Three sites for a double well: the sinc kinetic matrix in closed form

I take one electron in a symmetric double quantum well of a model semiconductor, with a constant effective mass m and motion along x. I want the smallest grid that has two wells, a barrier between them and a reflection centre. That is three points: x = −h, 0, h.

**Basis and convention**

On the grid x_j = jh, with j an integer, I use the normalised functions

s_j(x) = h^(−1/2) sin[π(x − jh)/h] / [π(x − jh)/h].

With ψ̂(k) = ∫ψ(x) e^(−ikx) dx, the transform of s_j is √h e^(−ikjh) for |k| < π/h and zero outside. The s_j are therefore orthonormal. Setting θ = kh and t = ħ²/(2mh²), the kinetic matrix element is

T_ij = (t/2π) ∫ θ² cos[(i − j)θ] dθ, from −π to π.

Two integrations by parts give

T_ii = t π²/3,
T_ij = t (−1)^(i−j) 2/(i − j)² for i ≠ j.

No derivative has been approximated: these are the matrix elements of the continuous kinetic operator between band-limited functions.

**The three-site Hamiltonian**

I keep s_(−1), s_0 and s_1. The potential is diagonal in this basis, with its grid values as entries: 0 in the wells and V_b on the barrier. With v = V_b/t,

H/t =
[ π²/3, −2, 1/2 ]
[ −2, π²/3 + v, −2 ]
[ 1/2, −2, π²/3 ].

The element 1/2 connects the two wells directly, across the barrier site. It is positive because i − j = 2 is even.

Reflection splits the problem. The odd state (s_1 − s_(−1))/√2 vanishes at x = 0 and stands alone:

E_odd = t(π²/3 − 1/2).

The even combination (s_1 + s_(−1))/√2 has diagonal element t(π²/3 + 1/2) and couples to s_0 through −2√2 t. The 2×2 block gives

E_even,∓ = t{π²/3 + 1/4 + v/2 ∓ √[(v/2 − 1/4)² + 8]}.

The gap between the odd level and the lower even level is

Δ = E_odd − E_even,− = t{√[(v/2 − 1/4)² + 8] − v/2 − 3/4}.

**Numbers**

I assume m = 0.2 electron masses, h = 3 nm and V_b = 100 meV. Then t = 21.2 meV and v = 4.72. The levels are:

lower even: 50.2 meV
odd: 59.1 meV
upper even: 200 meV

The gap is Δ = 8.84 meV. These are results of the three-site model with its assumed parameters.

The closed form also shows a limit of this truncation. Setting Δ = 0 gives v + 1/2 = 8, so v = 15/2, or V_b = 159 meV here. Above that barrier the odd level lies lowest. For a continuous, even, confining potential in one dimension the ground state has no node and is therefore even, so beyond v = 15/2 the three-site order is wrong. My chosen barrier lies below the threshold.

V_b is varied in the plot of the lower even and odd levels, with m = 0.2 electron masses and h = 3 nm held fixed. The even level rises with the barrier and crosses the constant odd level at V_b = 159 meV; to the right of this crossing the three-site order is wrong.

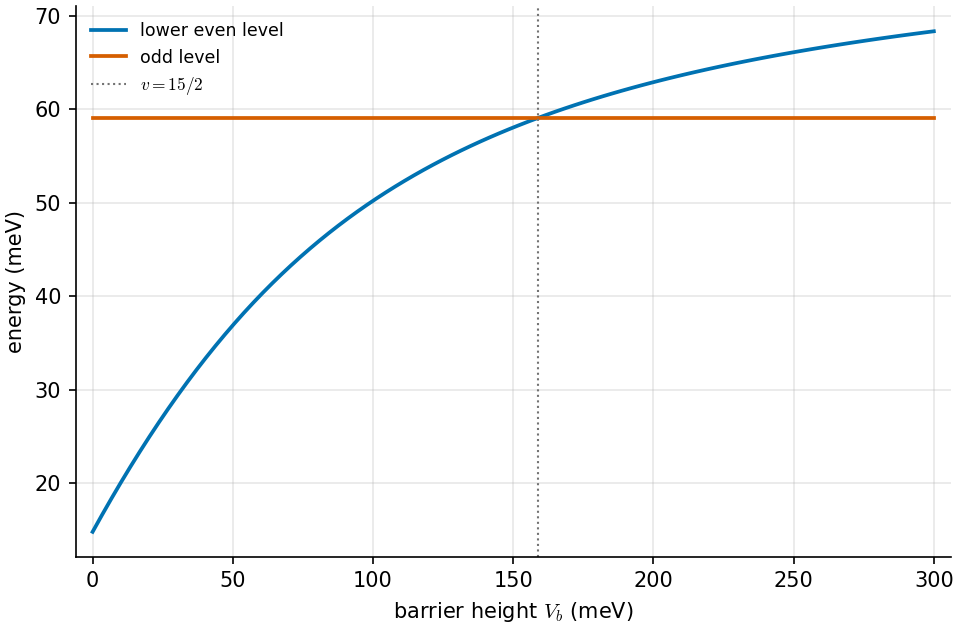

**Comparison with the half-line formula**

On (0, ∞) with ψ(0) = 0, I extend ψ as an odd function. The basis is (s_i − s_(−i))/√2 with i = 1, 2, …, normalised on the whole line; multiplying by √2 normalises it on the half-line and leaves the matrix unchanged. Its elements are T_ij − T_(i,−j):

T⁻_ii = t[π²/3 − 1/(2i²)],
T⁻_ij = t(−1)^(i−j)[2/(i − j)² − 2/(i + j)²] for i ≠ j.

For i = 1 the diagonal element is t(π²/3 − 1/2), which is E_odd of the three-site model. The half-line matrix thus carries the odd member of the tunnelling pair. The even member needs the site at x = 0 and the plus sign in the reflection, as in the 2×2 block above.

**What "exact for |k| < π/h" means**

Within the span of the three functions, T gives the exact kinetic energy. Its action on the samples of a plane wave is a different matter, because that needs the complete infinite row:

Σ_n T_0n e^(inθ) = t{π²/3 + 4 Σ_(n≥1) (−1)^n cos(nθ)/n²} = tθ² for |θ| ≤ π.

This equals ħ²k²/(2m). Outside the band, θ is replaced by θ − 2πp, with the integer p that brings it back into [−π, π], and the energy is that of the alias.

The three-site model shows the difference at k = 0. Its middle row sums to t(π²/3 − 4) = −0.710 t, while the infinite row sums to zero. Cutting the row leaves the matrix elements exact but spoils the action on a constant.

**Convergence for an analytic state**

Now I sample a fixed state on the infinite grid and refine h. I compare

R = ∫|ψ′|² dx with R_h = h Σ_ij ψ*(ih) [2mT_ij/ħ²] ψ(jh).

My premises are that ψ is continuous, |ψ(x)| ≤ const/(1 + x²), and |ψ̂(k)| ≤ C e^(−d|k|) with d > 0. The last bound follows by shifting the contour if ψ is analytic in a strip containing |Im x| ≤ d, tends to zero uniformly at its ends, and has ∫|ψ(x ± id)| dx ≤ C.

Poisson summation gives

R_h = (1/2π) ∫ k² |Σ_n ψ̂(k + 2πn/h)|² dk, from −π/h to π/h.

Let κ = π/h and q = e^(−2πd/h), and let A be the sum of the terms with n ≠ 0. Inside the band:

• |ψ̂A| ≤ 2C²q/(1 − q), since |k| + |k + 2πn/h| ≥ 2π|n|/h.
• |A|² ≤ 4C²q/(1 − q)², since |k + 2πn/h| ≥ (2|n| − 1)π/h.

Adding the part of R that lies outside the band, I get

|R_h − R| ≤ (C²q/2π){(8κ³/3)[1/(1 − q) + 1/(1 − q)²] + κ²/d + κ/d² + 1/(2d³)}.

The error is bounded by a polynomial in 1/h times e^(−2πd/h). This is the exponential convergence, proved here for the kinetic energy of a fixed state.

As a test I take ψ = sech(x/a). In units a = 1, R = 2/3 and ψ̂ = π sech(πk/2), so d = π/2 and C = 2π. I sum over |x| ≤ 20a:

h = a: |R_h − R| = 0.0126, bound 0.0562
h = a/2: |R_h − R| = 5.47 × 10⁻⁶, bound 2.27 × 10⁻⁵

Halving the spacing lowers the error by a factor of 2300. Both errors obey the bound.